\section*{Premises, conventions and the model}

I work in the centre-of-mass frame. An ion and a molecule of reduced mass $\mu$ collide at relative kinetic energy $E$, with wavenumber $k=\sqrt{2\mu E}/\hbar$, and scatter elastically in one isotropic potential. The angular momentum in units of $\hbar$ is $\lambda=l+\tfrac12$, and the impact parameter is $b=\lambda/k$. The deflection function $\Theta(\lambda)$ is positive for net repulsion and negative for net attraction. The observed angle $\theta$ lies between $0$ and $\pi$ and is measured in radians.

An attractive rainbow is a minimum of $\Theta$. Near it I take
\begin{equation}
\Theta(\lambda)=-\theta_r+q(\lambda-\lambda_r)^2,\qquad q>0,\quad 0<\theta_r<\pi .
\label{eq:defl}
\end{equation}
The claim I want to establish is that this neighbourhood contributes
\begin{equation}
\frac{d\sigma}{d\Omega}=\frac{2\pi\lambda_r}{k^2\sin\theta}\,q^{-2/3}\,
\mathrm{Ai}^2\!\left(\frac{\theta-\theta_r}{q^{1/3}}\right).
\label{eq:result}
\end{equation}
Trajectories that reach the same $\theta$ from elsewhere in $\lambda$ are left out on both sides of the comparison.

For numbers I use a model of an ion--molecule collision in a fluorocarbon process plasma: O$^+$ on CF$_4$, with masses 16 amu and 88 amu, at $E=$ 5 eV. I do not compute a potential. Instead I assume a rainbow angle $\theta_r=$ 0.5 rad, an impact parameter $b_r=$ 3 \AA, and a curvature length $w=$ 1 \AA, defined by
\begin{equation}
\Theta=-\theta_r\left[1-\frac{(b-b_r)^2}{w^2}\right],\qquad
\lambda_r=kb_r,\qquad q=\frac{\theta_r}{(kw)^2}.
\label{eq:model}
\end{equation}
The last two relations follow from $b=\lambda/k$. They give $k=$ 180 \AA$^{-1}$, $\lambda_r=$ 540, $q=$ 1.54 × 10⁻⁵ rad and an angular scale $q^{1/3}=$ 0.0249 rad. All results below for this collision belong to the model.

\section*{First derivation: the partial-wave sum}

I start from the partial-wave amplitude
\begin{equation}
f(\theta)=\frac{1}{2ik}\sum_{l=0}^{\infty}(2l+1)\left(e^{2i\delta_l}-1\right)P_l(\cos\theta).
\end{equation}
The part without $\delta_l$ is a delta function in the forward direction. For $\theta>0$ I drop it and keep
\begin{equation}
f(\theta)=\frac{1}{ik}\sum_{l=0}^{\infty}\lambda\,e^{2i\delta(\lambda)}P_l(\cos\theta).
\label{eq:pw}
\end{equation}
For $\lambda\sin\theta\gg1$ the Legendre polynomial is
\begin{equation}
P_l(\cos\theta)\simeq\left(\frac{2}{\pi\lambda\sin\theta}\right)^{1/2}
\cos\!\left(\lambda\theta-\frac{\pi}{4}\right).
\label{eq:leg}
\end{equation}
The cosine is half the sum of two exponentials, $e^{+i(\lambda\theta-\pi/4)}$ and $e^{-i(\lambda\theta-\pi/4)}$.

Next I turn the sum into integrals with the Poisson formula,
\begin{equation}
\sum_{l=0}^{\infty}g(l+\tfrac12)=\sum_{m=-\infty}^{\infty}(-1)^m
\int_0^\infty g(\lambda)\,e^{2\pi im\lambda}\,d\lambda .
\end{equation}
The phase in each integral is $2\delta(\lambda)\pm\lambda\theta+2\pi m\lambda$. The semiclassical relation $\Theta=2\,d\delta/d\lambda$ makes it stationary where
\begin{equation}
\Theta(\lambda)\pm\theta+2\pi m=0 .
\end{equation}
I need the case $\Theta\approx-\theta_r$ with $\theta\approx\theta_r$. The upper sign then requires $m=0$. The lower sign would require $\theta_r\approx\pi m$, which $0<\theta_r<\pi$ forbids as long as $\theta_r$ stays away from both ends. So one integral carries the rainbow.

Let $x=\lambda-\lambda_r$. Integrating \eqref{eq:defl} gives
\begin{equation}
2\delta(\lambda)=2\delta(\lambda_r)-\theta_r x+\tfrac13 qx^3 .
\end{equation}
There is no quadratic term, since $\lambda_r$ is the extremum of $\Theta$. The slow factor collects $\lambda$ from \eqref{eq:pw}, the root from \eqref{eq:leg} and the half from the cosine:
\begin{equation}
\lambda\cdot\frac12\left(\frac{2}{\pi\lambda\sin\theta}\right)^{1/2}
=\left(\frac{\lambda}{2\pi\sin\theta}\right)^{1/2}
\longrightarrow\left(\frac{\lambda_r}{2\pi\sin\theta}\right)^{1/2}.
\end{equation}
I also extend the limits of $x$ to $\pm\infty$. The rainbow amplitude is then
\begin{equation}
f_r(\theta)=\frac{e^{i\alpha}}{k}\left(\frac{\lambda_r}{2\pi\sin\theta}\right)^{1/2}J,
\qquad
J=\int_{-\infty}^{\infty}e^{i[(\theta-\theta_r)x+qx^3/3]}\,dx,
\label{eq:fr}
\end{equation}
with a real phase $\alpha=2\delta(\lambda_r)+\lambda_r\theta-3\pi/4$ that drops out of $|f_r|^2$.

To evaluate $J$ I set $u=q^{1/3}x$ and $z=(\theta-\theta_r)/q^{1/3}$. The exponent becomes $i(zu+u^3/3)$ and $dx=q^{-1/3}du$, so the integral representation of the Airy function gives
\begin{equation}
J=q^{-1/3}\int_{-\infty}^{\infty}e^{i(zu+u^3/3)}\,du=2\pi q^{-1/3}\,\mathrm{Ai}(z).
\label{eq:J}
\end{equation}
The oscillating integral is easier to check on a turned contour. The real part of $iu^3$ is negative for $0<\arg u<\pi/3$, so I may put $u=te^{i\pi/6}$ on the positive half and use the complex conjugate for the other half. This yields
\begin{equation}
\mathrm{Ai}(z)=\frac1\pi\int_0^\infty e^{-t^3/3-zt/2}
\cos\!\left(\frac{\sqrt3}{2}zt+\frac\pi6\right)dt ,
\label{eq:contour}
\end{equation}
which converges absolutely.

Squaring \eqref{eq:fr} with \eqref{eq:J} I find
\begin{equation}
|f_r|^2=\frac{1}{k^2}\,\frac{\lambda_r}{2\pi\sin\theta}\,4\pi^2q^{-2/3}\,\mathrm{Ai}^2(z)
=\frac{2\pi\lambda_r}{k^2\sin\theta}\,q^{-2/3}\,\mathrm{Ai}^2(z),
\end{equation}
which is \eqref{eq:result}.

\section*{Second derivation: a wave equation in the angle}

Here I use no partial waves and no phase shifts. I start from classical trajectories, attach a wave to them, and fix its strength by flux.

\subsection*{Classical input}

On the attractive side $\theta=-\Theta$, so \eqref{eq:defl} reads
\begin{equation}
q(\lambda-\lambda_r)^2=\theta_r-\theta .
\label{eq:curve}
\end{equation}
With $s=\theta_r-\theta>0$ two trajectories reach the same angle, at $\lambda-\lambda_r=\pm\sqrt{s/q}$. For $s<0$ there is none. Conservation of particles, $2\pi b\,db=(d\sigma/d\Omega)\,2\pi\sin\theta\,d\theta$, gives each trajectory the cross section
\begin{equation}
I_1=\frac{\lambda}{k^2\sin\theta\,|d\Theta/d\lambda|}
\simeq\frac{\lambda_r}{2k^2\sin\theta\,\sqrt{qs}},
\label{eq:cl}
\end{equation}
since $|d\Theta/d\lambda|=2q\sqrt{s/q}=2\sqrt{qs}$ and $\lambda$ is set to $\lambda_r$ in the numerator.

\subsection*{The wave equation}

A trajectory with negative deflection crosses the beam axis and then moves towards larger $\theta$. Its momentum conjugate to $\theta$ is therefore $+\hbar\lambda$, and the phase of its outgoing wave changes with $\theta$ at the rate $\lambda$. I write
\begin{equation}
f(\theta)=\frac{e^{i\lambda_r\theta}}{\sqrt{\sin\theta}}\,\chi(\theta),
\end{equation}
so that $\chi$ has the local wavenumber $\lambda-\lambda_r$. The root of $\sin\theta$ removes the solid-angle factor.

I now postulate that the wave obeys the operator form of the curve \eqref{eq:curve}, with $\lambda-\lambda_r$ replaced by $-i\,d/d\theta$ acting on $\chi$. The curve is a sum of a function of momentum and a function of angle, so no ordering question arises:
\begin{equation}
-q\,\frac{d^2\chi}{d\theta^2}=(\theta_r-\theta)\,\chi .
\label{eq:wave}
\end{equation}
To see that this agrees with the classical input, I insert $\chi=Ae^{i\phi}$ with a slowly varying $A$. The leading order gives $\phi'=\pm\sqrt{s/q}$, which are the two classical values of $\lambda-\lambda_r$. The next order gives $(A^2\phi')'=0$, hence $A^2\propto s^{-1/2}$, which is the angular dependence of $I_1\sin\theta$ in \eqref{eq:cl}.

In terms of $z=(\theta-\theta_r)/q^{1/3}$ equation \eqref{eq:wave} becomes $d^2\chi/dz^2=z\chi$. Its solutions are $\mathrm{Ai}(z)$ and $\mathrm{Bi}(z)$. The second grows without bound for $z\to+\infty$, where no trajectory arrives, so I discard it and keep
\begin{equation}
\chi=C\,\mathrm{Ai}\!\left(\frac{\theta-\theta_r}{q^{1/3}}\right).
\end{equation}

\subsection*{Normalisation by flux}

Let $\zeta=-z=s/q^{1/3}$. For large $\zeta$
\begin{equation}
\mathrm{Ai}(-\zeta)\simeq\frac{1}{\sqrt\pi\,\zeta^{1/4}}
\cos\!\left(\frac23\zeta^{3/2}-\frac\pi4\right).
\label{eq:asym}
\end{equation}
The cosine splits into two waves of equal modulus, one for each trajectory. Either of them carries $|C|^2/(4\pi\sqrt\zeta\,\sin\theta)$. Setting this equal to $I_1$ gives
\begin{equation}
|C|^2=\frac{4\pi\sqrt\zeta\,\lambda_r}{2k^2\sqrt{qs}}
=\frac{2\pi\lambda_r}{k^2}\,q^{-2/3},
\end{equation}
because $\sqrt{\zeta}/\sqrt{qs}=q^{-1/6}q^{-1/2}=q^{-2/3}$. The angle $s$ has cancelled, so one constant serves for all $s$. With $|f|^2=|\chi|^2/\sin\theta$ I recover \eqref{eq:result}.

\subsection*{A check on the total flux}

The derivative of $z\,\mathrm{Ai}^2-\mathrm{Ai}'^2$ is $\mathrm{Ai}^2$, by $\mathrm{Ai}''=z\mathrm{Ai}$. Hence
\begin{equation}
\int_{-Z}^{\infty}\mathrm{Ai}^2(z)\,dz=Z\,\mathrm{Ai}^2(-Z)+\mathrm{Ai}'^2(-Z)
\;\longrightarrow\;\frac{\sqrt Z}{\pi}\qquad(Z\to\infty).
\label{eq:flux}
\end{equation}
Multiplied by $4\pi^2\lambda_rq^{-1/3}/k^2$, the limiting form gives $4\pi\lambda_rq^{-1/3}\sqrt Z/k^2$. The classical ring of trajectories with $|\lambda-\lambda_r|<q^{-1/3}\sqrt Z$ has the same area. The Airy pattern thus redistributes the flux over angle and conserves it in this limit.

\section*{Peak position and numbers}

The quantity with the pure Airy shape is $\sin\theta\,d\sigma/d\Omega$, which is $1/2\pi$ times the cross section per unit angle. Its main maximum lies at the first zero $z_1$ of $\mathrm{Ai}'$ on the negative axis:
\begin{equation}
\theta_1=\theta_r-|z_1|\,q^{1/3},
\end{equation}
with $|z_1|=$ 1.019. At $\theta_r$ itself the same quantity has fallen to $\mathrm{Ai}^2(0)/\mathrm{Ai}^2(z_1)=$ 0.44 of its maximum. For the model collision I get the following values.

\begin{center}
\begin{tabular}{lccc}
Place & $z$ & $\theta$ (degrees) & $\sin\theta\,d\sigma/d\Omega$, relative \\
\hline
one unit into the dark side & 1 & 30.1 & 0.0638 \\
rainbow angle & 0 & 28.6 & 0.439 \\
main maximum & −1.02 & 27.2 & 1 \\
first zero & −2.34 & 25.3 & 0 \\
second maximum & −3.25 & 24.0 & 0.612 \\
\end{tabular}
\end{center}

The cross section \eqref{eq:result} at $\theta_1$ is 106 \AA$^2$ per steradian. The two classical branches add up to $2I_1$, and the ratio of \eqref{eq:result} to this sum is $2\pi\sqrt{\zeta}\,\mathrm{Ai}^2(-\zeta)$. At the main maximum it equals 1.82, whatever $q$, $k$ and $\lambda_r$ are.

How does the wave pattern depart from the classical cross section near the rainbow? The figure shows \eqref{eq:result} and the classical sum $2I_1$ for the model collision at $E=$ 5 eV, with $\theta_r=$ 0.5 rad, $b_r=$ 3 \AA\ and $w=$ 1 \AA; the classical singularity is capped by holding $s$ at $q^{1/3}/10$ for smaller positive $s$. The Airy result oscillates about the classical sum on the bright side, stays finite at $\theta_r$ and decays smoothly on the dark side, where the classical sum is zero.

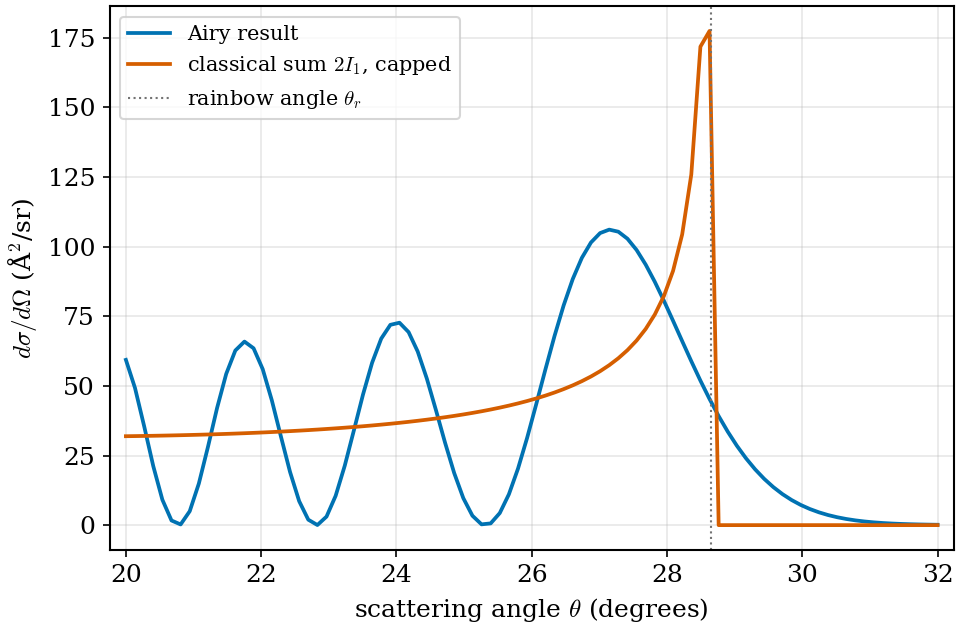

The factor $1/\sin\theta$ shifts the maximum of $d\sigma/d\Omega$. Setting the derivative of $\mathrm{Ai}^2(z)/\sin\theta$ to zero gives
\begin{equation}
\frac{2\,\mathrm{Ai}'(z)}{\mathrm{Ai}(z)}=q^{1/3}\cot\theta .
\end{equation}
Near $z_1$ I have $\mathrm{Ai}'(z)\simeq z_1\mathrm{Ai}(z_1)(z-z_1)$, so to leading order the angle moves by $-q^{2/3}\cot\theta_1/(2|z_1|)$. The full root in the model lies 0.0336 degrees below $\theta_1$, and the value of $d\sigma/d\Omega$ at $\theta_r$ is 0.419 of its own maximum.

Inserting \eqref{eq:model} into \eqref{eq:result} shows how the height depends on $k$:
\begin{equation}
\frac{d\sigma}{d\Omega}=\frac{2\pi b_r\,w^{4/3}\,k^{1/3}}{\theta_r^{2/3}\sin\theta}\,\mathrm{Ai}^2(z).
\end{equation}
At fixed $\theta_r$, $b_r$, $w$ and $z$ the Airy scale $q^{1/3}$ shrinks as $k^{-2/3}$. For $k\to\infty$ the main maximum moves to $\theta_r$ and grows without limit, which recovers the classical singularity of \eqref{eq:cl} at $s=0$.

\section*{What each route assumes}

Both routes assume elastic scattering by one isotropic potential, a quadratic $\Theta$ over the part of $\lambda$ that matters, and $\lambda$ replaced by $\lambda_r$ in the slow factor. The natural width of that part is $q^{-1/3}$ in $\lambda$, or $q^{-1/3}/k=$ 0.223 \AA\ in impact parameter. In the model this is less than a tenth of $b_r$. Both routes also leave out interference with trajectories outside the neighbourhood of $\lambda_r$.

The first route assumes in addition:
\begin{itemize}
\item the semiclassical relation $\Theta=2\,d\delta/d\lambda$ between phase shift and deflection;
\item the asymptotic Legendre form \eqref{eq:leg}, hence $\lambda_r\sin\theta\gg1$. In the model $\lambda_r\sin\theta_r=$ 259;
\item a rainbow angle away from $0$ and $\pi$, so that one Poisson integral has its stationary points near $\lambda_r$;
\item limits of integration that may be moved to infinity.
\end{itemize}
The Airy function and its prefactor then both come out of one integral. No classical cross section enters.

The second route assumes in addition:
\begin{itemize}
\item the replacement of $\lambda-\lambda_r$ by $-i\,d/d\theta$ in the classical curve. This is a postulate; I have checked that its two leading orders reproduce the classical wavenumbers and densities;
\item a wave that stays bounded on the dark side, which removes $\mathrm{Bi}$;
\item classical flux on each branch at $\zeta\gg1$, within the range where \eqref{eq:defl} still holds. This fixes $|C|^2$.
\end{itemize}
The absolute size here rests on particle conservation, whereas in the first route it rests on the partial-wave expansion. The common phase of the amplitude is fixed by the first route and left open by the second, and it does not enter \eqref{eq:result}.